\section*{Counting pairs on a small patch}

Oxygen atoms arrive one at a time on a small SiO$_2$ patch, stay there, and leave in pairs as O$_2$. The task is to find the mean number of atoms on the patch in the steady state. The model rests on these premises.

\begin{itemize}
\item Atoms arrive independently at a total rate $F$, whatever the number $N$ already present. No site is blocked and $N$ has no upper limit.
\item For each ordered pair of different atoms $(i,j)$, atom $i$ hops onto atom $j$ at rate $w$. The two atoms then leave at once as one molecule.
\item Single atoms do not desorb, and arriving atoms do not react directly with adsorbed ones.
\end{itemize}

There are $N(N-1)$ ordered pairs, so molecules form at rate $wN(N-1)$. An unordered pair reacts at rate $2w$. If a rate constant $k$ is quoted per unordered pair, then $w=k/2$. The steady state depends on the rates through
\begin{equation}
c=\frac{F}{w},\qquad x=\sqrt{8c}.
\end{equation}
Below, $P_N$ is the steady probability of finding $N$ atoms, with $P_N=0$ for $N<0$, and $n=\sum_N N P_N$ is the mean. The generating function is $G(z)=\sum_N P_N z^N$, so that $G(1)=1$ and $G'(1)=n$. The symbols $I_0,I_1$ and $K_0,K_1$ denote modified Bessel functions of the first and second kind.

\section*{A wrong attempt}

\textbf{This section contains an error, and its final formula is wrong.} Its quantities carry a tilde.

``Each of the $N$ atoms picks a partner from the list of $N$ atoms, at rate $w$ per choice. The number of choices is $N^2$, so the total recombination rate is
\begin{equation}
wN^2=wN(N-1)+wN .
\label{eq:faulty}
\end{equation}
In the first group of events two list entries are deleted. In the second group both picks name the same entry, and one entry is deleted. The steady balance is therefore
\begin{align}
0={}&F(\tilde P_{N-1}-\tilde P_N)\nonumber\\
&+w\left[(N+2)(N+1)\tilde P_{N+2}-N(N-1)\tilde P_N\right]\nonumber\\
&+w\left[(N+1)\tilde P_{N+1}-N\tilde P_N\right].
\end{align}
Multiplying by $z^N$ and summing gives
\begin{equation}
F(z-1)\tilde G+w(1-z^2)\tilde G''+w(1-z)\tilde G'=0 .
\end{equation}
Division by $w(1-z)$ leaves
\begin{equation}
(1+z)\tilde G''+\tilde G'=c\,\tilde G .
\end{equation}
The solutions are $I_0(2\sqrt{c(1+z)})$ and $K_0(2\sqrt{c(1+z)})$. The second diverges at $z=-1$, where a generating function is bounded by 1, so it drops out. With $\tilde G(1)=1$,
\begin{equation}
\tilde G(z)=\frac{I_0\!\left(2\sqrt{c(1+z)}\right)}{I_0(x)},
\qquad
\tilde n=\tilde G'(1)=\sqrt{\frac c2}\,\frac{I_1(x)}{I_0(x)} .\text{''}
\label{eq:wrong}
\end{equation}

The calculus from the balance to \eqref{eq:wrong} is consistent. The error lies in the events that the balance describes.

\section*{The symptom}

\textbf{Residence time.} Let arrivals be rare, $c\to0$. Since $I_0(x)\to1$ and $I_1(x)\to x/2$, the wrong formula gives
\begin{equation}
\tilde n\to\sqrt{\frac c2}\,\frac{\sqrt{8c}}{2}=c=\frac Fw .
\end{equation}
By Little's law, the mean population in a steady state is the arrival rate times the mean residence time. The wrong formula thus assigns each atom a mean residence time $1/w$. But an atom that lands on an empty patch has no partner. It must wait for the next arrival, which takes a mean time $1/F$, and this grows without limit as $F\to0$ at fixed $w$. A residence time independent of $F$ contradicts the premise that single atoms cannot leave.

\textbf{Parity.} Each arrival switches $N$ between even and odd. Removal of two atoms leaves the parity unchanged. Let $D=\sum_N(-1)^N P_N$ be the probability of an even population minus that of an odd one. Arrivals alone change it, and
\begin{equation}
\frac{dD}{dt}=-2FD .
\label{eq:parity}
\end{equation}
In the steady state $D=0$, so the patch holds an odd number of atoms for half of the time, for every $F>0$ and $w>0$. Since $D=G(-1)$, the test takes one substitution. The wrong solution gives
\begin{equation}
\tilde G(-1)=\frac1{I_0(x)}>0,
\end{equation}
and fails.

\textbf{Atom count.} In the wrong model, the arrival rate balances the loss of atoms in both groups of events:
\begin{equation}
F=2w\langle N(N-1)\rangle_{\sim}+w\tilde n .
\label{eq:wrongbalance}
\end{equation}
If a counter books every event as one O$_2$ molecule, it reports the rate $w\langle N^2\rangle_{\sim}=(F+w\tilde n)/2$. These molecules would contain $F+w\tilde n$ atoms per unit time, more than the $F$ that arrive.

\section*{The faulty line}

The faulty line is \eqref{eq:faulty}. Of its $N^2$ choices, $N$ have $i=j$: an atom paired with itself. At $N=1$ the line gives a recombination rate $w$, although the patch holds no pair. The term $wN$ acts as desorption of single atoms with rate constant $w$, a process that the premises exclude.

Keeping the rate $wN^2$ and deleting two atoms in every event is no remedy, since it takes $N=1$ to $N=-1$. The sum over partners has to leave out the atom itself:
\begin{equation}
\sum_{i=1}^{N}\sum_{j\ne i}w=wN(N-1).
\label{eq:mended}
\end{equation}
In a stochastic simulation this means drawing $i$ from the $N$ atoms and $j$ from the other $N-1$, with total event rate $wN(N-1)$. If the code instead draws both indices from the full list at total rate $wN^2$, it must reject each draw with $i=j$ as a null event: time advances, and no atom is deleted. The accepted events then have the rate \eqref{eq:mended}.

\section*{The mended derivation}

\textbf{Step 1: balance.} With the self-pairs gone, the steady master equation is
\begin{align}
0={}&F(P_{N-1}-P_N)\nonumber\\
&+w\left[(N+2)(N+1)P_{N+2}-N(N-1)P_N\right].
\label{eq:master}
\end{align}

\textbf{Step 2: generating function.} Multiply by $z^N$ and sum over $N$. An arrival replaces $z^N$ by $z^{N+1}$, and a recombination replaces it by $z^{N-2}$. Hence
\begin{equation}
F(z-1)G+w(1-z^2)G''=0,
\end{equation}
and division by $w(1-z)$ gives
\begin{equation}
(1+z)\,G''=c\,G .
\label{eq:ode}
\end{equation}
The term $\tilde G'$ of the wrong attempt has disappeared.

\textbf{Step 3: general solution.} With $s=1+z$, equation \eqref{eq:ode} becomes $s\,G''=cG$, and its general solution is
\begin{equation}
G=A\sqrt s\,I_1(2\sqrt{cs})+B\sqrt s\,K_1(2\sqrt{cs}) .
\end{equation}

\textbf{Step 4: two conditions.} Parity requires $G=0$ at $s=0$. There the first term vanishes. Because $K_1(u)\to1/u$ as $u\to0$, the second tends to $B/(2\sqrt c)$, so $B=0$. Normalisation at $s=2$ fixes $A$:
\begin{equation}
G(z)=\sqrt{\frac{1+z}{2}}\;
\frac{I_1\!\left(2\sqrt{c(1+z)}\right)}{I_1(x)} .
\label{eq:G}
\end{equation}

\textbf{Step 5: mean.} The identity $\frac{d}{du}[u\,I_1(u)]=u\,I_0(u)$ with $u=2\sqrt{cs}$ gives
\begin{equation}
\frac{d}{ds}\left[\sqrt s\,I_1(2\sqrt{cs})\right]=\sqrt c\,I_0(2\sqrt{cs}) .
\end{equation}
At $s=2$ this yields the mean population
\begin{equation}
\boxed{\,n=\sqrt{\frac c2}\;\frac{I_0(x)}{I_1(x)},\qquad x=\sqrt{8c}\,}
\label{eq:right}
\end{equation}
The slip has turned the ratio of Bessel functions upside down.

\section*{Limits and fluctuations}

\textbf{Rare arrivals.} The series $I_0(x)=1+x^2/4+\dots$ and $I_1(x)=(x/2)(1+x^2/8+\dots)$ give
\begin{equation}
n=\frac12+\frac c2+O(c^2)\qquad(c\to0).
\end{equation}
The leading term follows from a simple cycle. An empty patch waits a mean time $1/F$ for its first atom. That atom waits another $1/F$ for its partner, and the pair then leaves after a time that is short compared with $1/F$. The patch thus spends half of its time with no atom and half with one. By Little's law the mean residence time is $1/(2F)$: one atom of each pair waits and the other leaves promptly.

\textbf{Frequent arrivals.} For large $x$, $I_0(x)/I_1(x)=1+1/(2x)+O(x^{-2})$. Since $\sqrt{c/2}=x/4$,
\begin{equation}
n=\sqrt{\frac c2}+\frac18+O(c^{-1/2}),\qquad
\tilde n=\sqrt{\frac c2}-\frac18+O(c^{-1/2}).
\end{equation}
The leading term is the mean-field result, which follows from $F=2wn^2$. The wrong formula shares it, so a test at large $c$ that checks the leading term alone cannot reveal the slip. The difference $n-\tilde n$ tends to $1/4$ of an atom.

\textbf{Between the limits.} The integral representation
\begin{equation}
I_0(x)-I_1(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}(1-\cos\theta)\,d\theta
\end{equation}
is positive, so $\tilde n<\sqrt{c/2}<n$ for every $c>0$. Moreover,
\begin{equation}
n\,\tilde n=\frac c2,\qquad
\frac{n}{\tilde n}=\left[\frac{I_0(x)}{I_1(x)}\right]^2 .
\label{eq:ratio}
\end{equation}
The mean-field value is the geometric mean of the right and the wrong result.

The plot below shows $n$, $\sqrt{c/2}$ and $\tilde n$ against $c$, the only parameter on which they depend. On the logarithmic scales the mean-field line runs midway between the other two curves. Towards small $c$ the right mean levels off at 1/2 while the wrong one falls in proportion to $c$, and towards large $c$ the three curves draw together.

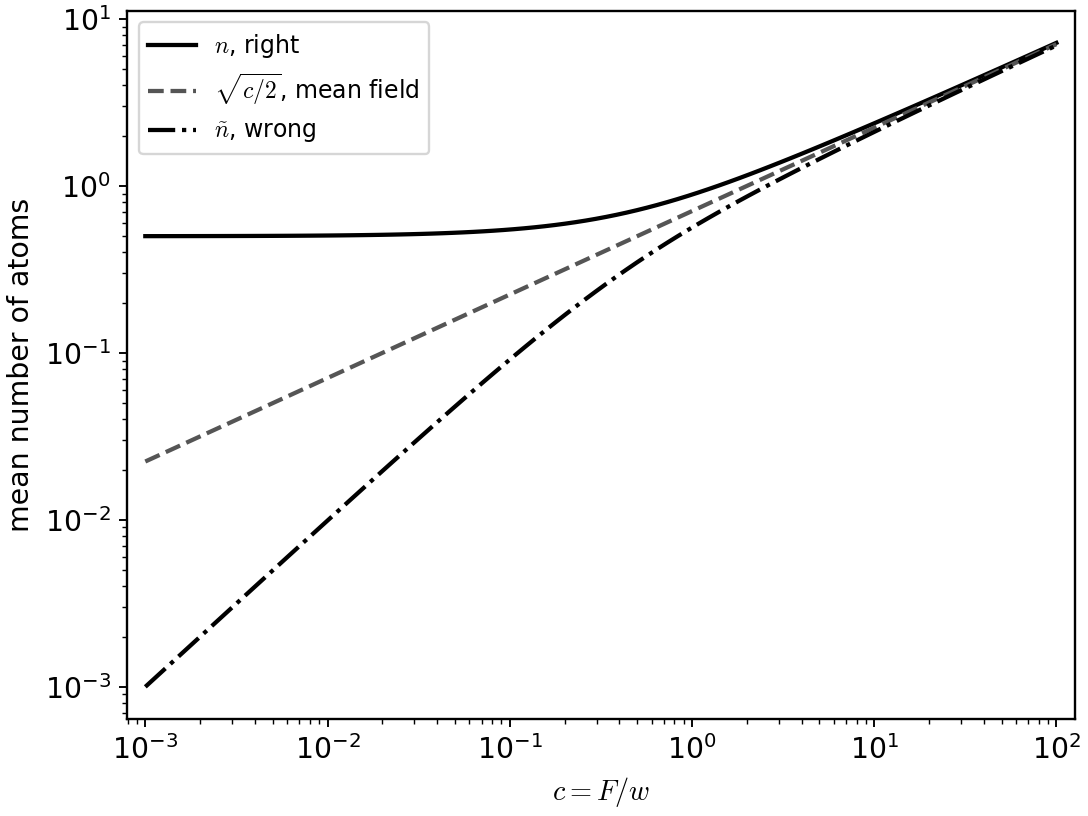

\textbf{Variance.} Each molecule removes two atoms, so the steady balance is $F=2w\langle N(N-1)\rangle$, or $\langle N(N-1)\rangle=c/2$. The variance follows as
\begin{equation}
\sigma^2=\frac c2+n-n^2 .
\end{equation}
It tends to $1/4$ for $c\to0$. For large $c$, inserting the expansion of $n$ gives $\sigma^2/n\to3/4$, so the population fluctuates less than a Poisson variable of the same mean.

\section*{Size of the error on the SiO$_2$ patch}

Take a square model patch of side $L=$ 5 nm facing a Maxwellian gas of O atoms at 300 K, with density $n_{\mathrm g}=$ 10¹² cm$^{-3}$ and atomic mass $m=$ 16 amu. The surface parameters are assumed: a sticking probability $p=$ 0.01, a site density $\rho=$ 4 nm$^{-2}$ and a hopping rate $\nu=$ 4 × 10⁴ s$^{-1}$ per atom. The populations below are therefore those of the model.

The gas flux and the arrival rate are
\begin{equation}
J=\frac{n_{\mathrm g}}4\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},\qquad F=pJL^2 .
\end{equation}
Each hop is assumed to end on any of the $\rho L^2$ sites with equal probability. It hits the site of one given partner with probability $1/(\rho L^2)$, which sets
\begin{equation}
w=\frac{\nu}{\rho L^2},\qquad c=\frac{pJ\rho L^4}{\nu}.
\end{equation}
Halving the side lowers $c$ by a factor of 16.

For this patch $F=$ 39.4 s$^{-1}$, $w=$ 400 s$^{-1}$ and $c=$ 0.0984. The results are as follows.

\begin{itemize}
\item The right mean population is 0.548. The wrong formula gives 0.0899, too small by a factor of 6.09.
\item The mean residence time $n/F$ is 13.9 ms. The wrong value is 2.28 ms.
\item The patch holds an odd number of atoms for half of the time. The wrong model puts this share at 8.57\,\%.
\item O$_2$ forms at the rate $F/2=$ 19.7 s$^{-1}$. In the wrong model, by \eqref{eq:wrongbalance}, pairs of different atoms form it at $(F-w\tilde n)/2=$ 1.71 s$^{-1}$, and the self-pairs consume 91.3\,\% of the arriving atoms.
\end{itemize}

With all other parameters fixed, the side of the patch changes the error as follows.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$L$ (nm) & $c$ & $n$, right & $\sqrt{c/2}$ & $\tilde n$, wrong & $n/\tilde n$\\
\hline
2.50 & 0.00615 & 0.503 & 0.0555 & 0.00612 & 82.3\\
5 & 0.0984 & 0.548 & 0.222 & 0.0899 & 6.09\\
10 & 1.58 & 1.05 & 0.887 & 0.749 & 1.40\\
20 & 25.2 & 3.68 & 3.55 & 3.42 & 1.08\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:ratio}, the slip costs a factor of 2 where $I_0(x)=\sqrt2\,I_1(x)$. This happens at $c=$ 0.530, which the model patch reaches at a side of 7.61 nm.

For a simulation code, a check follows from \eqref{eq:parity}: record the fraction of time with odd $N$ in the steady state. Under the stated premises it must converge to $1/2$ at every flux, and an atom that recombines with itself breaks this equality.